\section*{The random fixed point of the $O(m)$ model}

\subsection*{Premises}

A real field $\phi(x)$ with $m$ components, in $d=4-\epsilon$ dimensions, has the statistical weight $e^{-H}$, where
\begin{equation}
H=\int d^dx\,\Big[\tfrac12(\nabla\phi)^2+\tfrac12\big(r+\delta r(x)\big)\phi^2+\frac{u_0}{4!}(\phi^2)^2\Big].
\end{equation}
Here $u_0>0$, $r$ is linear in temperature, and wave numbers are cut off at $\Lambda$. The frozen field $\delta r$ shifts the local transition temperature. It is Gaussian with zero mean and
\begin{equation}
\overline{\delta r(x)\,\delta r(x')}=\tfrac13\Delta_0\,\delta(x-x'),\qquad \Delta_0\ge0,
\end{equation}
where the overline denotes the disorder average.

We work in zero external field on the disordered side of the transition, and expand about $\phi=0$ for small couplings and small $\epsilon\ge0$. The flow parameter $l$ is the logarithm of the length rescaling factor, so a negative eigenvalue marks a stable direction. With $t=(r-r_c)/\Lambda^2$ the distance from the transition, the correlation length is $\xi\propto t^{-\nu}$, the singular free energy density is proportional to $t^{2-\alpha}$, and critical correlations vary as $q^{\eta-2}$. At an interacting fixed point we take that free energy density to scale as $\xi^{-d}$, which gives $\alpha=2-d\nu$.

\subsection*{Averaging with replicas}

Frozen disorder requires the average of $\ln Z$, with $Z$ the partition function. We use $\overline{\ln Z}=\lim_{n\to0}(\overline{Z^n}-1)/n$ and write $Z^n$ as an integral over $n$ copies $\phi_a$ that share one $\delta r$. Define
\begin{equation}
s_a=\phi_a^2,\qquad S=\sum_a s_a,\qquad P=\sum_a s_a^2 .
\end{equation}

\begin{quote}
\textbf{Predict.} The disorder enters $Z^n$ as $e^{-X}$ with $X=\frac12\int d^dx\,\delta r\,S$. What sign has the quartic term left by its average?
\end{quote}

For a Gaussian variable of zero mean, $\overline{e^{-X}}=e^{\overline{X^2}/2}$, and here $\overline{X^2}/2=(\Delta_0/24)\int d^dx\,S^2$. The new term therefore lowers the energy:
\begin{equation}
H_n=\int d^dx\,\Big[\tfrac12\sum_a(\nabla\phi_a)^2+\tfrac12 rS+V_0\Big],\qquad
V_0=\frac{u_0P-\Delta_0S^2}{24}.
\end{equation}
This is a translation-invariant theory of $mn$ components with quartic couplings $u_0$ and $-\Delta_0$. Each order of its perturbation series is a polynomial in $n$, because $n$ enters through sums over replica labels. We define the limit by setting $n=0$ in these polynomials.

\subsection*{The flow at one loop}

Subscripts $i,j,k,h$ on a potential denote derivatives with respect to the $mn$ field components, and repeated indices are summed. Integrating out the shell $\Lambda e^{-dl}<q<\Lambda$ in a uniform background adds to the potential
\begin{equation}
\frac12\int_{\rm shell}\frac{d^dq}{(2\pi)^d}\,
\operatorname{tr}\ln\big[(q^2+r)\delta_{ij}+V_{0,ij}\big].
\end{equation}
Expand the logarithm, with $G=1/q^2$. The first order in $V_0$ gives a shift of $r_c$ and the term $-\frac12rV_{0,ii}\int G^2$. The second order gives $-\frac14V_{0,ij}V_{0,ij}\int G^2$. At $d=4$ the shell integral is
\begin{equation}
\int G^2=K\,dl,\qquad K=\frac{2\pi^2}{(2\pi)^4}=\frac1{8\pi^2}.
\end{equation}

Define $V=\frac12K\Lambda^{-\epsilon}V_0$, with couplings $u$ and $\Delta$ scaled by the same factor. The one-loop self-energy is independent of momentum, so $\eta=0$ at this order. Restoring the cutoff multiplies $V$ by $e^{\epsilon\,dl}$ and $t$ by $e^{2dl}$. Hence
\begin{equation}\label{eq:general}
\frac{dV}{dl}=\epsilon V-Q,\qquad Q=\tfrac12V_{ij}V_{ij},\qquad
\frac{d\ln t}{dl}=2-\frac{2V_{ii}}{S}.
\end{equation}

\begin{quote}
\textbf{Predict.} Does $Q$ contain any quartic form besides $P$ and $S^2$? Which of its terms can depend on $n$?
\end{quote}

Collect all components in a column $\Psi$. The matrix of second derivatives is
\begin{equation}
(V_{ij})=\frac u6\bigoplus_a\big(s_a\mathbf 1+2\phi_a\phi_a^{\mathsf T}\big)
-\frac\Delta6\big(S\,\mathbf 1+2\Psi\Psi^{\mathsf T}\big).
\end{equation}
The block matrix has trace $(m+2)S$, and its square has trace $(m+8)P$. For the second matrix in parentheses these traces are $(mn+2)S$ and $(mn+8)S^2$. The product of the two has trace $(m+2)S^2+6P$. Therefore
\begin{equation}
\begin{aligned}
6V_{ii}&=\big[(m+2)u-(mn+2)\Delta\big]S,\\
72\,Q&=\big[(m+8)u^2-12u\Delta\big]P+\big[(mn+8)\Delta^2-2(m+2)u\Delta\big]S^2 .
\end{aligned}
\end{equation}
No new form appears, and $n$ enters $Q$ through the $\Delta^2$ term. Comparing coefficients of $P$ and $S^2$ in \eqref{eq:general} at $n=0$ gives
\begin{equation}\label{eq:flow}
\begin{aligned}
\frac{du}{dl}&=u\Big[\epsilon-\frac{m+8}{3}u+4\Delta\Big],\\
\frac{d\Delta}{dl}&=\Delta\Big[\epsilon-\frac{2(m+2)}{3}u+\frac83\Delta\Big],
\end{aligned}
\end{equation}
and
\begin{equation}\label{eq:mass}
\frac{d\ln t}{dl}=2-\frac{(m+2)u-2\Delta}{3}.
\end{equation}
The correlation length is proportional to $e^l$ at the scale where $t(l)=1$. The right side of \eqref{eq:mass}, evaluated at a fixed point, is thus $1/\nu$.

\subsection*{Fixed points and exponents}

Let $\epsilon>0$. The origin is unstable, with both eigenvalues equal to $\epsilon$. The fixed point $u=0$, $\Delta=-3\epsilon/8$ is excluded because $\Delta$ is a variance. The pure fixed point has $\Delta=0$ and $u=3\epsilon/(m+8)$, so to first order
\begin{equation}
\nu_p=\frac12+\frac{(m+2)\epsilon}{4(m+8)},\qquad
\alpha_p=\frac{(4-m)\epsilon}{2(m+8)}.
\end{equation}

\begin{quote}
\textbf{Predict.} For which $m$ does weak disorder grow at the pure fixed point?
\end{quote}

There the second bracket of \eqref{eq:flow} equals $(4-m)\epsilon/(m+8)$, which is $\alpha_p/\nu_p$ to this order. Disorder grows for $m<4$, where $\alpha_p>0$; this is the Harris criterion.

A fixed point with both couplings nonzero requires both brackets to vanish:
\begin{equation}
(m+8)u-12\Delta=3\epsilon,\qquad 2(m+2)u-8\Delta=3\epsilon .
\end{equation}
Three times the second equation minus twice the first gives $4(m-1)u=3\epsilon$. For $m\ne1$ the random fixed point is
\begin{equation}
u^*=\frac{3\epsilon}{4(m-1)},\qquad \Delta^*=\frac{3(4-m)\epsilon}{16(m-1)},
\end{equation}
and both couplings are positive for $1<m<4$.

\begin{quote}
\textbf{Predict.} Is this point stable, and what sign has its $\alpha$?
\end{quote}

Linearising \eqref{eq:flow} gives the matrix
\begin{equation}
M=\begin{pmatrix}-\frac13(m+8)u^*&4u^*\\[2pt]-\frac23(m+2)\Delta^*&\frac83\Delta^*\end{pmatrix},
\end{equation}
with trace $-3m\epsilon/[4(m-1)]$ and determinant $(4-m)\epsilon^2/[4(m-1)]$. Its eigenvalues are therefore $-\epsilon$ and $-(4-m)\epsilon/[4(m-1)]$, both negative for $1<m<4$. Equation \eqref{eq:mass} gives $1/\nu=2-3m\epsilon/[8(m-1)]$. Inverting and using $\alpha=2-d\nu$, we obtain
\begin{equation}
\boxed{\;\nu=\frac12+\frac{3m\,\epsilon}{32(m-1)},\qquad
\alpha=\frac{(m-4)\,\epsilon}{8(m-1)}\;}
\end{equation}
to first order in $\epsilon$ at fixed $m$ in $1<m<4$. The stable random fixed point has $\alpha<0$, so the specific heat does not diverge there.

\subsection*{The degenerate case $m=1$}

With $y=3u-4\Delta$, the brackets of \eqref{eq:flow} become $\epsilon-y$ and $\epsilon-\frac23y$. They cannot both vanish for $\epsilon>0$.

\begin{quote}
\textbf{Predict.} If terms quadratic in the couplings are added to the brackets, how does $u^*$ scale with $\epsilon$?
\end{quote}

Near the line $y=0$ the quadratic terms can balance $\epsilon$, so we seek $u\sim\sqrt\epsilon$. The loop coefficients may be evaluated at $\epsilon=0$, since their dependence on $\epsilon$ adds terms of order $\epsilon u^2\sim u^4$ to $dV/dl$, and we keep order $u^3$.

For an external momentum $|p|\ll\Lambda$, put $L=\ln(\Lambda/|p|)$ and define a constant $c$ through the bubble integral
\begin{equation}\label{eq:bubble}
I(p)=\frac1K\int_{|q|<\Lambda}\frac{d^dq}{(2\pi)^d}\,G(q)G(q-p)=L+c .
\end{equation}
In four dimensions $1/q^2$ is harmonic away from the origin, so the shell theorem gives $1/\max(q,p)^2$ for the angular mean of $G(q-p)$. Then $I=\int_0^pq\,dq/p^2+\int_p^\Lambda dq/q$, and $c=\frac12$.

The two-loop vacuum diagrams are the figure of eight, with weight $\frac18$, and two vertices joined by three lines, with weight $-\frac1{12}$. A background inserts $-V_{0,ij}$ into their lines. Apart from shifts of $r_c$, the quartic terms come from one insertion in each loop of the first diagram, or one in any of the three lines of the second. In scaled couplings the quartic vertex is
\begin{equation}
\Gamma=V-QI+\tfrac12CI^2+WJ,\qquad
C=V_{ij}V_{ijkh}V_{kh},\qquad W=V_{ij}V_{ikh}V_{jkh}.
\end{equation}
Here $J$ is the integral \eqref{eq:bubble} with the extra factor $I(q)=I(p)-\ln(|q|/|p|)$. For $|p|\ll|q|\ll\Lambda$ the measure of \eqref{eq:bubble} reduces to $d\ln|q|$, and the two ends of this range add constants to the integral of the logarithm. Thus $J=I^2-\frac12L^2+\text{const}$, and $dJ/dL=I+c$.

\begin{quote}
\textbf{Predict.} Lowering the cutoff decreases $L$ by $dl$ and must leave $\Gamma$ unchanged. Do the logarithms cancel from $dV/dl$?
\end{quote}

At leading order $dV/dl=-Q$, so $dQ/dl=-V_{ij}Q_{ij}=-(C+W)$. The condition on $\Gamma$ reads
\begin{equation}
0=\frac{dV}{dl}+Q+(C+W)I-CI-W(I+c).
\end{equation}
The logarithms cancel and leave $dV/dl=-Q+cW$.

For $m=1$ the indices label replicas. With no sum on $i$ or $j$, the third derivatives and their contraction are
\begin{equation}
\begin{aligned}
V_{ijk}&=u\phi_i\delta_{ij}\delta_{ik}-\tfrac13\Delta(\phi_i\delta_{jk}+\phi_j\delta_{ik}+\phi_k\delta_{ij}),\\
V_{ikh}V_{jkh}&=\big[(u^2-\tfrac43u\Delta)\phi_i^2+\tfrac29\Delta^2S\big]\delta_{ij}
+\big[\tfrac{n+6}9\Delta^2-\tfrac23u\Delta\big]\phi_i\phi_j .
\end{aligned}
\end{equation}
Contracting with $V_{ij}$ gives
\begin{equation}
24W=u\big(12u^2-32u\Delta+\tfrac{56+4n}3\Delta^2\big)P
-\Delta\big(4u^2-16u\Delta+\tfrac{88+20n}9\Delta^2\big)S^2 .
\end{equation}

The inverse propagator also changes at two loops. It gains $-\frac16$ times two unscaled vertices contracted over three indices, times the Fourier transform of $G(x)^3$. Write the logarithmic $p^2$ term of this transform as $-\frac14bK^2p^2L$. With $G(x)=1/(4\pi^2x^2)$, expanding $\cos(p\cdot x)$ gives
\begin{equation}
-\frac{p^2}8\int d^4x\,x^2G(x)^3=-\frac{p^2L}{256\pi^4},
\end{equation}
so $b=1$. The scaled vertices contract to $[u^2-2u\Delta+\frac13(n+2)\Delta^2]\delta_{ij}$. At $n=0$ the gradient coefficient therefore grows at the rate
\begin{equation}
\eta=\frac b6\big(u^2-2u\Delta+\tfrac23\Delta^2\big).
\end{equation}
Normalising the field adds $-\sigma\eta V$ to the flow, with $\sigma=2$ because $V$ is quartic. Altogether,
\begin{equation}\label{eq:two}
\begin{aligned}
\frac{d\ln u}{dl}&=\epsilon-y+c\big(12u^2-32u\Delta+\tfrac{56}3\Delta^2\big)-\sigma\eta,\\
\frac{d\ln\Delta}{dl}&=\epsilon-\tfrac23y+c\big(4u^2-16u\Delta+\tfrac{88}9\Delta^2\big)-\sigma\eta .
\end{aligned}
\end{equation}

\begin{quote}
\textbf{Predict.} Which combination of $\ln u$ and $\ln\Delta$ is free of the one-loop terms?
\end{quote}

Three times the second equation minus twice the first removes $y$:
\begin{equation}
\frac{d}{dl}\ln\frac{\Delta^3}{u^2}=\epsilon-c\,(12u^2-16u\Delta+8\Delta^2)-\sigma\eta .
\end{equation}
The one-loop terms give $dy/dl=-(3u-\frac83\Delta)y$, which is $-uy$ near the line $\Delta=\frac34u$. Thus $y$ relaxes at the rate $u$ to a value of order $u^2$. On that line $\Delta^3/u^2\propto u$ and $\eta=-bu^2/48$. The remaining slow flow and \eqref{eq:mass} become, at leading order,
\begin{equation}\label{eq:slow}
\frac{du}{dl}=u\Big(\epsilon-\frac{u^2}{4D}\Big),\qquad
\frac{d\ln t}{dl}=2-\frac u2,\qquad D=\frac{12}{216c-\sigma b}.
\end{equation}
The fixed point $u^*=2\sqrt{D\epsilon}$ is stable, with eigenvalues $-2\epsilon$ and $-u^*$. The values $c=\frac12$, $b=1$, $\sigma=2$ give $D=6/53$, and the leading terms of the exponents are
\begin{equation}
\boxed{\;\nu=\frac12+\frac14\sqrt{\frac{6\epsilon}{53}},\qquad
\alpha=-\sqrt{\frac{6\epsilon}{53}},\qquad \eta=-\frac{\epsilon}{106}\;}
\end{equation}

\subsection*{A diluted uniaxial dipolar magnet}

Take a model with $m=1$ in three dimensions, in which dilution enters through $\delta r$. Dipolar forces along the easy axis $z$ add $gq_z^2/q^2$, with $g>0$, to the inverse propagator. Let $k$ be the wave number transverse to $z$.

\begin{quote}
\textbf{Predict.} What is the upper critical dimension, and which of $K$, $c$, $b$, $\sigma$ must be recomputed?
\end{quote}

The dipolar and gradient terms balance when $q_z\propto k^2$, so $q^2$ reduces to $k^2$ at long wavelengths. The axis counts as two dimensions, and $d=3$ corresponds to $\epsilon=0$. The index contractions are unchanged, but all four constants depend on the propagator.

Rescale $z$ so that its wave number is $\omega=\sqrt g\,q_z$; this multiplies the couplings by $g^{-1/2}$. With $\rho$ the transverse distance, the critical propagator in its three representations is
\begin{equation}
G(k,\omega)=\frac{k^2}{k^4+\omega^2},\qquad
G(k,z)=\tfrac12e^{-k^2|z|},\qquad
G(\rho,z)=\frac{e^{-\rho^2/4|z|}}{8\pi|z|}.
\end{equation}
Give the two lines of the bubble the transverse momenta $\mathbf k'\pm\mathbf k/2$ and integrate over $z$. For large $\Lambda$,
\begin{equation}
\int_{k'<\Lambda}\frac{d^2k'}{(2\pi)^2}\,\frac12\operatorname{Re}\frac1{2k'^2+k^2/2+i\omega}
=\frac1{8\pi}\Big[\ln\frac\Lambda{|p|}+\tfrac12\ln2\Big],
\end{equation}
where the size of a momentum is now defined by $|p|^4=k^4/4+\omega^2$. Hence $K=1/(8\pi)$.

Equation \eqref{eq:bubble} requires the cutoff to be placed on this same size. At fixed $\tau=\omega'/k'^2$ the limit on $k'$ becomes $\Lambda(\frac14+\tau^2)^{-1/4}$, and the measure $G^2/K$ is $(2/\pi)(1+\tau^2)^{-2}\,d\tau\,d\ln k'$. Therefore
\begin{equation}
c=\tfrac12\ln2-\frac1{2\pi}\int_{-\infty}^{\infty}\frac{\ln(\frac14+\tau^2)}{(1+\tau^2)^2}\,d\tau
=\tfrac13+\tfrac12\ln\tfrac43 ,
\end{equation}
since the integral equals $\pi\ln\frac32-\frac23\pi$.

For the self-energy, $\int d^2\rho\,\rho^2G^3=1/(288\pi^2|z|)$. Each sign of $z$ spans a range $2L$ in $\ln|z|$, so
\begin{equation}
-\frac{k^2}4\int dz\,d^2\rho\,\rho^2G^3=-\frac{k^2L}{288\pi^2},\qquad b=\frac89 .
\end{equation}

Eliminating short distances generates terms analytic in momentum, so it leaves the nonanalytic dipolar term unchanged. Normalising the field then multiplies $g$ by $e^{-\eta\,dl}$ and $V_0$ by $e^{-2\eta\,dl}$. The scaled couplings contain $V_0/\sqrt g$, so $\sigma=\frac32$. Inserting the three constants in \eqref{eq:slow} gives
\begin{equation}
D=\frac{9}{53+81\ln(4/3)}=0.1180.
\end{equation}

\begin{quote}
\textbf{Predict.} At $\epsilon=0$ small couplings on the line $\Delta=\frac34u$ flow to zero. Does the susceptibility still acquire a power of $|\ln t|$ as its leading correction?
\end{quote}

Start on the line $\Delta=\frac34u$ with $u=u_1$ at $l=0$. Equation \eqref{eq:slow} integrates to
\begin{equation}
\frac1{u^2}=\frac1{u_1^2}+\frac l{2D},\qquad
\Phi\equiv\int_0^l\frac u2\,dl'=2D\Big(\frac1u-\frac1{u_1}\Big).
\end{equation}
Stop the flow at the scale $l^*$ where $t(l^*)=1$, so that $2l^*=|\ln t|+\Phi$. Let $\chi$ be the susceptibility at $\omega=0$ and $k\to0$, normalised to one at the stopping point. To first order in $u$ the field has no anomalous dimension, so $\chi=e^{2l^*}=e^\Phi/t$. Eliminating $u$ and $l^*$ gives
\begin{equation}\label{eq:phi}
\frac{\Phi^2}{D}+\Big(\frac4{u_1}-1\Big)\Phi=|\ln t| .
\end{equation}
As $t\to0$, the leading behaviour is $\ln(\chi t)\simeq\sqrt{D|\ln t|}$, so $\chi t$ outgrows every power of $|\ln t|$. The effective exponent is $\gamma_{\rm eff}=-d\ln\chi/d\ln t=1/[1-u(l^*)/4]$.

Without disorder, \eqref{eq:flow} and \eqref{eq:mass} give $du/dl=-3u^2$ and $d\ln t/dl=2-u$. The same steps yield $\chi t=(1+3u_1l^*)^{1/3}$, with $2l^*=\ln\chi$, and $\gamma_{\rm eff}=1/[1-u(l^*)/2]$.

\subsection*{Numerical illustration}

Assume the starting coupling $u_1=0.2$, with $\Delta=0.15$ for the diluted magnet and $\Delta=0$ for the pure one, and take $t=0.0001$. The results belong to this model and its leading-order flow, not to a particular compound such as LiHo$_x$Y$_{1-x}$F$_4$.

For the diluted magnet the positive root of \eqref{eq:phi} is $\Phi=0.410$. The flow stops at $l^*=4.81$ with $u(l^*)=0.148$, which gives
\begin{equation}
\chi t=1.51,\qquad \gamma_{\rm eff}=1.039.
\end{equation}
The linear term of \eqref{eq:phi} still exceeds the quadratic one, so the square-root law has not yet been reached at this $t$.

For the pure magnet the flow stops at $l^*=4.83$ with $u(l^*)=0.0513$, which gives $\chi t=1.57$ and $\gamma_{\rm eff}=1.026$. At this distance from the transition the diluted model has the smaller enhancement $\chi t$, but its coupling has decayed less and its effective exponent is the larger of the two.

The distance $t$ from the transition is varied in the figure, which shows $\chi t$ for both magnets at the same starting coupling $u_1=0.2$. The curves cross near $t=4 \times 10^{-6}$. Closer to the transition the diluted magnet has the larger enhancement, and the gap widens because its $\chi t$ eventually outgrows every power of $|\ln t|$, while that of the pure magnet grows only as $|\ln t|^{1/3}$.

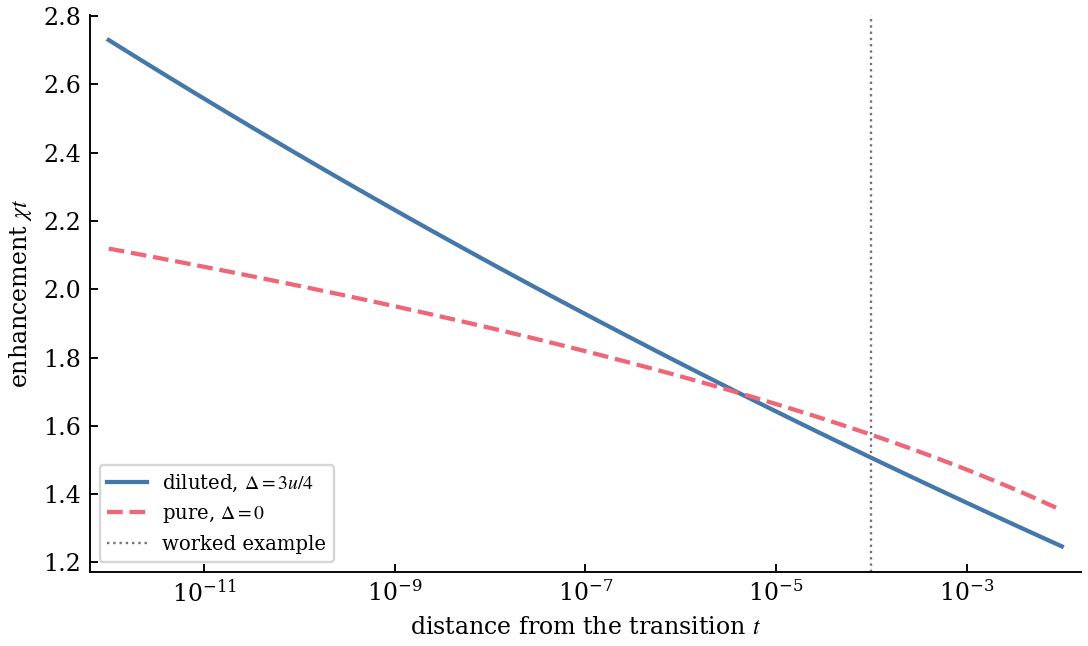

